# Stoichiometric floor on clean time and NF₃ use

A wall film of volume $V$, density $\rho$ and molar mass $M$, whose gaseous products carry off $\nu$ fluorine atoms per formula unit, cannot be removed with less than $\nu\rho V/(3M)$ moles of NF₃. At a constant molar flow $Q$ the clean therefore lasts at least $\nu\rho V/(3MQ)$. Both statements follow from counting fluorine atoms under the premises P1 to P4 below.

## 1. System and conventions

The **control volume** consists of the remote plasma source, the transfer line and the furnace tube up to its exhaust flange. The NF₃ flow starts at time $t=0$. Amounts are measured in moles.

$N(t)$ is the amount of film present as solid anywhere in the control volume, counted in formula units. For silicon the formula unit is one atom. The **clean time** $t_c$ is the first time at which $N=0$.

$Q(t)\ge 0$ is the molar flow of NF₃ into the source. The **NF₃ use** up to time $t$ counts all the gas fed, whether it reacts or not:

$$n(t)=\int_0^t Q(t')\,dt' . \tag{1}$$

A flow given as a standard volume per unit time, $Q_{\mathrm{std}}$, is converted to a molar flow with the ideal gas law,

$$Q=\frac{p_0\,Q_{\mathrm{std}}}{R\,T_0}, \tag{2}$$

where $R$ is the gas constant. Our standard state is $T_0$ = 273.15 K and $p_0$ = 101325 Pa, and 1 sccm means one cubic centimetre per minute in that state.

## 2. Premises

**P1. Film.** At $t=0$ the film has volume $V$, uniform density $\rho$ and molar mass $M$ per formula unit. No new film material is fed during the clean.

**P2. Fluorine supply.** At $t=0$ the control volume holds no fluorine, in the gas, in the film or on the walls. Afterwards fluorine enters as NF₃ and in no other form. The carrier gas is free of fluorine, and nothing flows back through the exhaust flange.

**P3. Removal.** The film is removed by conversion into gaseous products, and none of it leaves as flakes or by evaporation. The products hold $\nu$ fluorine atoms per formula unit removed. A product still inside the control volume is counted in its present form, and one that has left is counted in the form in which it crossed the flange.

**P4. Conservation.** Reactions in the plasma, in the gas and on the walls conserve the atoms of each element.

## 3. The fluorine demand of the film

By P1 the film has mass $\rho V$, so its initial amount is

$$N_0=\frac{\rho V}{M}. \tag{3}$$

By P3 its complete removal binds $\nu N_0$ moles of fluorine atoms. The number $\nu$ is fixed once the products are specified.

Take a film $\mathrm{Si}_a\mathrm{O}_b\mathrm{N}_c$ and specify the products as SiF₄, O₂ and N₂. The silicon balance requires $a$ molecules of SiF₄ per formula unit. These hold $4a$ fluorine atoms, so $\nu=4a$, and the fluorine balance requires $4a/3$ molecules of NF₃. The oxygen balance gives $b/2$ molecules of O₂. The nitrogen atoms number $c$ from the film and $4a/3$ from the NF₃, and they form half as many molecules of N₂:

$$\mathrm{Si}_a\mathrm{O}_b\mathrm{N}_c+\frac{4a}{3}\,\mathrm{NF_3}\;\to\;a\,\mathrm{SiF_4}+\frac b2\,\mathrm{O_2}+\left(\frac c2+\frac{2a}{3}\right)\mathrm{N_2}. \tag{4}$$

With these products $\nu=4$ for Si and for SiO₂, and $\nu=12$ for Si₃N₄. For silicon, setting $a=1$ and $b=c=0$ and multiplying by 3 gives

$$3\,\mathrm{Si}+4\,\mathrm{NF_3}\;\to\;3\,\mathrm{SiF_4}+2\,\mathrm{N_2}. \tag{5}$$

If instead a fixed fraction $y$ of the silicon is carried off as SiF₂ and the rest as SiF₄, then $\nu=2y+4(1-y)=4-2y$. The value $\nu=4$ for silicon thus rests on the premise $y=0$.

## 4. The fluorine balance and the floor

**Step 1: count the fluorine fed.** Each NF₃ molecule has three fluorine atoms. By P2 the initial inventory is zero and there is no other supply, so the fluorine that has entered by time $t$ amounts to $3n(t)$.

**Step 2: count the fluorine in the products.** The net amount of film removed by time $t$ is $N_0-N(t)$. By P3 its products hold $\nu\,[N_0-N(t)]$ moles of fluorine atoms. Material that is etched and then redeposited inside the control volume is counted again in $N(t)$, so this expression covers redeposition.

**Step 3: name the remainder.** Let $W(t)$ be the amount of all other fluorine atoms that are inside the control volume or have left it. It includes the fluorine in undissociated NF₃, in NF₂ and NF fragments, in F₂, in unreacted atoms and on solid surfaces. Each contribution is a count of atoms, so $W(t)\ge 0$.

**Step 4: apply conservation.** By P4 every fluorine atom fed belongs either to the products of Step 2 or to the remainder of Step 3:

$$3\,n(t)=\nu\,[N_0-N(t)]+W(t). \tag{6}$$

**Step 5: evaluate at the end of the clean.** At $t=t_c$ we have $N=0$, and (6) becomes $3n(t_c)=\nu N_0+W(t_c)$. Since $W(t_c)\ge0$, dividing by 3 and inserting (3) gives the floor on NF₃ use:

$$\boxed{\,n(t_c)\;\ge\;n_{\min}=\frac{\nu\rho V}{3M}\,} \tag{7}$$

**Step 6: convert the amount into a time.** For a constant flow, (1) gives $n(t_c)=Q\,t_c$. Dividing (7) by $Q>0$ gives the floor on clean time:

$$\boxed{\,t_c\;\ge\;t_{\min}=\frac{\nu\rho V}{3MQ}\,} \tag{8}$$

Equality holds in (7) and (8) when $W(t_c)=0$, which means that every fluorine atom fed ends in a product of the film. If $W(t_c)>0$, both inequalities are strict.

For a flow that varies in time but stays at or below $Q_{\max}$, (1) gives $n(t_c)\le Q_{\max}t_c$. Combined with (7), this yields $t_c\ge n_{\min}/Q_{\max}$. Ramping or pulsing the flow therefore leaves (7) unchanged, and (8) holds with the peak flow in place of $Q$.

## 5. Consequences of the balance

**Process conditions.** Steps 1 to 6 use no rate law. At given $Q$ and $\nu$, the floors are therefore independent of source power, pressure, temperature and carrier flow. They are also independent of the way the volume $V$ is distributed over the walls.

**Film left at an earlier time.** Solving (6) for $N(t)$ at constant flow and using $W\ge0$ gives

$$\frac{N(t)}{N_0}\;\ge\;1-\frac{t}{t_{\min}}. \tag{9}$$

A clean stopped at half of $t_{\min}$ leaves at least half of the film in place.

**Mean etch rate.** For a film of mean thickness $h_0$ on an area $A$, the volume is $V=Ah_0$. Rearranging (8) gives

$$\frac{h_0}{t_c}\;\le\;\frac{3MQ}{\nu\rho A}. \tag{10}$$

At fixed flow, doubling the coated area halves this ceiling on the mean etch rate.

**Stored fluorine.** If P2 is relaxed to allow an initial inventory of $B$ moles of fluorine atoms, $B$ is added to the left side of (6). The floor then becomes $n(t_c)\ge(\nu N_0-B)/3$. The rest of the page keeps $B=0$.

**Utilisation.** Define the fluorine utilisation $\eta$ as the fraction of the fluorine fed up to $t_c$ that ends in products of the film:

$$\eta=\frac{\nu N_0}{3\,n(t_c)}=1-\frac{W(t_c)}{3\,n(t_c)}\le 1 . \tag{11}$$

Then $n(t_c)=n_{\min}/\eta$, and at constant flow $t_c=t_{\min}/\eta$. Gas use and clean time exceed their floors by the same factor.

## 6. A tube model that approaches the floor

The balance (6) leaves $W$ undetermined. To calculate it, and to find out whether P1 to P4 allow a higher floor than (8), we add three model premises. The coordinate $x$ is the distance from the tube inlet divided by the tube length, so $0\le x\le1$.

**M1. Source.** The NF₃ flow $Q$ is constant. A fixed fraction $f$ of the fluorine fed, with $0<f\le1$, reaches the tube inlet as atoms, at the molar rate $J=3fQ$. The remaining fluorine passes through without reacting.

**M2. Transport.** The gas moves in plug flow at a volumetric rate $U$ that is constant along the tube and in time, with no axial diffusion. At an atom concentration $C(x,t)$ the molar flow of atoms is $j=UC$. The storage of atoms in the gas is set to zero, so $j$ adjusts instantly to the state of the wall.

**M3. Wall.** The area $A$ is spread evenly along the tube and starts with a uniform film. A covered wall takes up fluorine atoms at the rate $kC$ per unit area, with a constant coefficient $k$, and all these atoms go into products. A bare wall takes up none.

### Local equations

A slice of width $dx$ has wall area $A\,dx$. If it is covered, it removes atoms from the stream at the rate $kCA\,dx=(kA/U)\,j\,dx$. We define the Damköhler number

$$\mathrm{Da}=\frac{kA}{U}. \tag{12}$$

Let $m(x,t)\,dx$ be the amount of film in the slice, so that $m(x,0)=N_0$ and $N=\int_0^1 m\,dx$. Each formula unit removed takes $\nu$ atoms from the stream. Wherever $m>0$,

$$\frac{\partial j}{\partial x}=-\mathrm{Da}\,j,\qquad \nu\,\frac{\partial m}{\partial t}=-\mathrm{Da}\,j . \tag{13}$$

Wherever $m=0$, both derivatives vanish. The inlet condition is $j(0,t)=J$. We also define two times,

$$t_s=\frac{\nu N_0}{J}=\frac{t_{\min}}{f},\qquad t_1=\frac{t_s}{\mathrm{Da}}, \tag{14}$$

of which $t_s$ is the time the source takes to deliver $\nu N_0$ moles of atoms.

### First stage: the whole wall is covered

The first of equations (13) gives $j=Je^{-\mathrm{Da}\,x}$, which is constant in time. Integrating the second one and using $\mathrm{Da}\,J/\nu=N_0/t_1$ gives

$$m(x,t)=N_0\left[1-\frac{t}{t_1}\,e^{-\mathrm{Da}\,x}\right]. \tag{15}$$

The film is thinnest at the inlet and vanishes there at $t=t_1$. Integrating (15) over $x$ at that moment gives the fraction of film that remains:

$$\frac{N(t_1)}{N_0}=1-\frac{1-e^{-\mathrm{Da}}}{\mathrm{Da}}. \tag{16}$$

### Second stage: a clearing front moves downstream

By (13), $j$ does not increase with $x$. Of two covered points, the upstream one loses film at least as fast, and since both start with the same amount, it clears no later. The bare region is therefore an interval $0\le x\le s(t)$, where $s$ is the position of the front. We set $s=0$ during the first stage.

The atoms cross the bare region without loss. Downstream of the front, (13) then gives

$$j(x,t)=J\,e^{-\mathrm{Da}\,[x-s(t)]},\qquad x\ge s(t). \tag{17}$$

A point ahead of the front has been covered since $t=0$, so (17) applies to it at all earlier times. Integrating the second of equations (13) gives

$$m(x,t)=N_0\left[1-\frac{G(t)}{t_1}\,e^{-\mathrm{Da}\,x}\right],\qquad G(t)=\int_0^t e^{\mathrm{Da}\,s(t')}\,dt' . \tag{18}$$

For $t\ge t_1$ the film vanishes at the front, $m(s,t)=0$, which requires $G=t_1e^{\mathrm{Da}\,s}$. The definition of $G$ gives $dG/dt=e^{\mathrm{Da}\,s}$, and the two relations combine into $dG/dt=G/t_1$. With the starting value $G(t_1)=t_1$, the solution is $G=t_1e^{(t-t_1)/t_1}$. Comparing exponents and using $\mathrm{Da}\,t_1=t_s$ gives

$$s(t)=\frac{t-t_1}{t_s}. \tag{19}$$

The front moves at constant speed and reaches the outlet, $s=1$, at

$$t_c=t_s+t_1=\frac{t_{\min}}{f}\left(1+\frac{1}{\mathrm{Da}}\right). \tag{20}$$

The utilisation (11) of the model is therefore

$$\eta=f\,\frac{\mathrm{Da}}{1+\mathrm{Da}}. \tag{21}$$

For $f=1$ the ratio $t_c/t_{\min}$ tends to 1 as $\mathrm{Da}\to\infty$. The model satisfies P1 to P4 for every value of $\mathrm{Da}$. Those premises therefore admit no bound that exceeds (7) or (8) by a fixed factor greater than 1.

### Closing the balance

The atoms that escape from the tube follow from (17) at $x=1$. By (19) and (20), $\mathrm{Da}\,(1-s)=(t_c-t)/t_1$ in the second stage, so

$$j(1,t)=\begin{cases}J\,e^{-\mathrm{Da}}, & 0\le t\le t_1,\\ J\,e^{-(t_c-t)/t_1}, & t_1\le t\le t_c .\end{cases} \tag{22}$$

The first stage contributes $Jt_1e^{-\mathrm{Da}}$ to the time integral of this flow, and the second contributes $Jt_1(1-e^{-\mathrm{Da}})$. Their sum is $Jt_1$. Adding the fluorine that passes through without reacting under M1 gives

$$W(t_c)=Jt_1+3(1-f)\,Q\,t_c . \tag{23}$$

Since $\nu N_0=Jt_s$, the right side of (6) at $t_c$ equals $J(t_s+t_1)+3(1-f)Qt_c=3Qt_c$, which is its left side. The fluorine fed thus divides into three shares: $\eta$ in products, $f/(1+\mathrm{Da})$ in escaping atoms, and $1-f$ not delivered as atoms.

### The endpoint signal

For silicon with $\nu=4$, each four atoms taken from the stream yield one SiF₄ molecule. The molar flow of SiF₄ at the outlet is then

$$S(t)=\frac{J-j(1,t)}{\nu}. \tag{24}$$

By (22) this signal is constant until $t_1$ and then falls, reaching zero at $t_c$. Its time integral is $J(t_c-t_1)/\nu=N_0$, the whole film. The fall begins at $t_1=t_{\min}/(f\,\mathrm{Da})$, which is earlier than $t_{\min}$ when $f\,\mathrm{Da}>1$. The start of the fall marks the clearing of the inlet, with the fraction (16) of the film still on the wall.

### Trading gas for time

Scale all gas flows by a common factor, so that $U$ is proportional to $Q$, and hold $f$ and $k$ fixed. The inlet concentration $C_{\mathrm{in}}=J/U$ is then unchanged. By (12) and (14), $t_1=\nu N_0/(kAC_{\mathrm{in}})$ is unchanged too. Equation (20) and $n(t_c)=Qt_c$ become

$$t_c=\frac{n_{\min}}{fQ}+t_1,\qquad n(t_c)=\frac{n_{\min}}{f}+Q\,t_1 . \tag{25}$$

Raising the flow shortens the clean towards $t_1$ while the gas use grows linearly. Lowering the flow brings the gas use towards $n_{\min}/f$ while the clean time grows without limit.

## 7. Numerical illustration: polysilicon in a batch furnace tube

A model polycrystalline silicon film of uniform thickness $h_0$ = 5000 nm lines a tube of length $L$ = 1.5 m. The mean diameter of the coating is $d$ = 0.3 m. We assume a film density $\rho$ = 2.3 g/cm³ and take SiF₄ as the silicon product, so that $\nu=4$. All results below belong to this model film. The atomic masses are given as 28.085 amu for Si, 14.007 amu for N and 18.998 amu for F. The remote source is fed with 1000 sccm of NF₃ and 19000 sccm of argon.

**The floor.** The coated area is $A=\pi dL$ = 1.41 m², and the film volume is $V=Ah_0$ = 7.07 cm³. The film has a mass of 16.3 g, and (3) gives $N_0$ = 0.579 mol. By (7) the clean needs at least

$n_{\min}$ = 0.772 mol, or 54.8 g of NF₃.

Equation (2) gives $Q$ = 0.0446 mol/min. By (8) the clean lasts at least

$t_{\min}$ = 17.3 min.

By (10) the mean etch rate cannot exceed 289 nm/min. These limits rest on P1 to P4 and on the film data, and they use none of M1 to M3.

**The tube model.** Let the gas in the tube be at $T$ = 400 K and $p$ = 300 Pa. For the constant $U$ of M2 we adopt the ideal-gas volumetric flow of the undissociated feed, $U=(Q+Q_{\mathrm{Ar}})RT/p$ = 0.165 m³/s, where $Q_{\mathrm{Ar}}$ is the molar flow of argon. We assume a delivered fraction $f$ = 0.8 and an uptake coefficient $k$ = 0.2 m/s.

Equation (12) gives $\mathrm{Da}$ = 1.71, and (14) gives $t_s$ = 21.6 min and $t_1$ = 12.6 min. The SiF₄ signal therefore starts to fall before $t_{\min}$, at a moment when 52.2 % of the film remains according to (16). By (20) the tube is clear at $t_c$ = 34.2 min, after 108 g of NF₃ have been fed. Of the fluorine fed, 50.5 % leaves in SiF₄, 29.5 % escapes as atoms and 20 % is not delivered as atoms.

**Changing the flow.** Halving or doubling both gas flows at fixed $T$, $p$, $f$ and $k$ gives the following values from (8), (21) and (25).

| NF₃ flow (sccm) | $t_{\min}$ (min) | $t_c$ (min) | NF₃ floor (g) | NF₃ used (g) | $\eta$ (%) |
|---|---|---|---|---|---|
| 500 | 34.6 | 55.9 | 54.8 | 88.5 | 61.9 |
| 1000 | 17.3 | 34.2 | 54.8 | 108 | 50.5 |
| 2000 | 8.65 | 23.4 | 54.8 | 148 | 36.9 |

In each row the clean time and the gas use lie above their floors. Doubling the flow from 1000 sccm halves $t_{\min}$, but it shortens the model's clean by 31.6 % and raises its NF₃ use by 36.8 %, while the floor on NF₃ use stays at 54.8 g.

The NF₃ flow is varied over a wider range in the plot, which compares the model's clean time (25) with the floor (8) when the argon flow is scaled in proportion and $T$, $p$, $f$ = 0.8 and $k$ = 0.2 m/s are held fixed. At low flow the supply of atoms limits the clean, and $t_c$ approaches $t_s=t_{\min}/f$, which lies a factor of 1.25 above the floor. Beyond about 1700 sccm, where $\mathrm{Da}=1$ and $t_s=t_1$, the clean time levels off towards $t_1$ = 12.6 min while the floor keeps falling as $1/Q$.

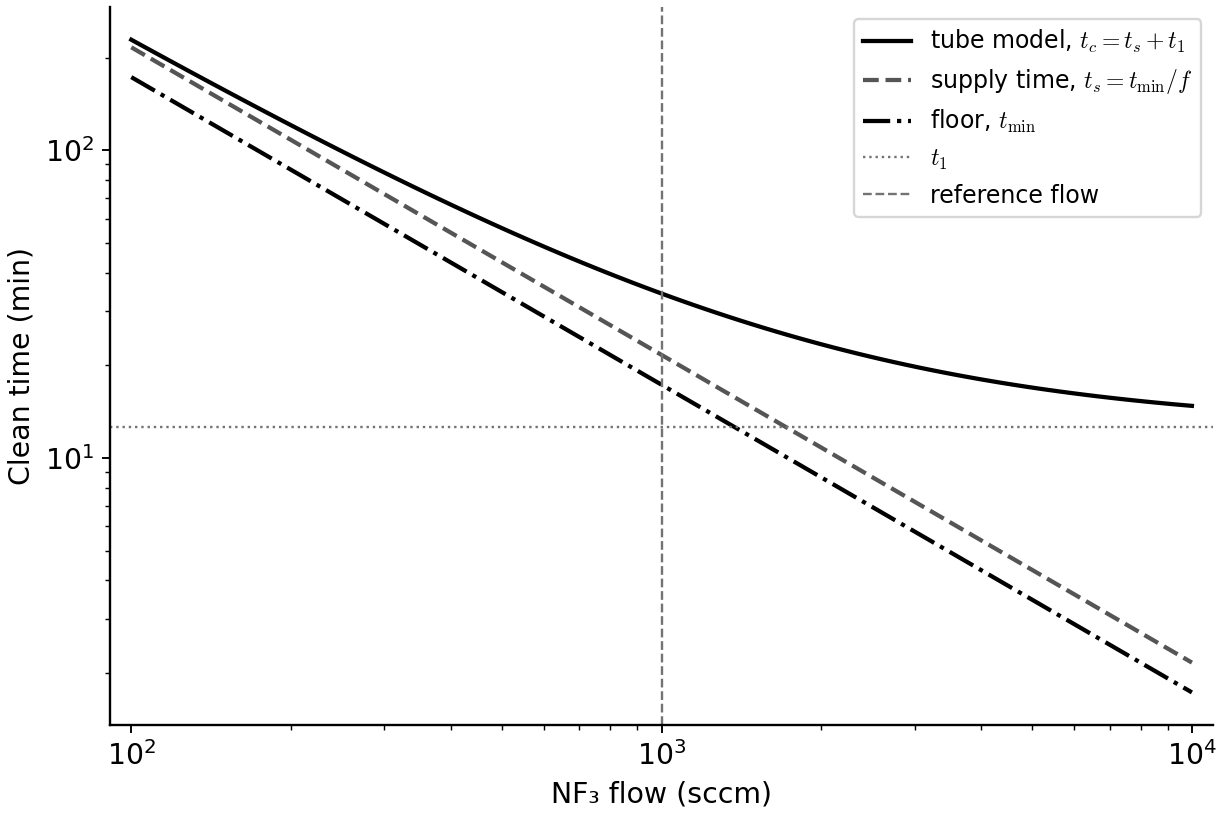

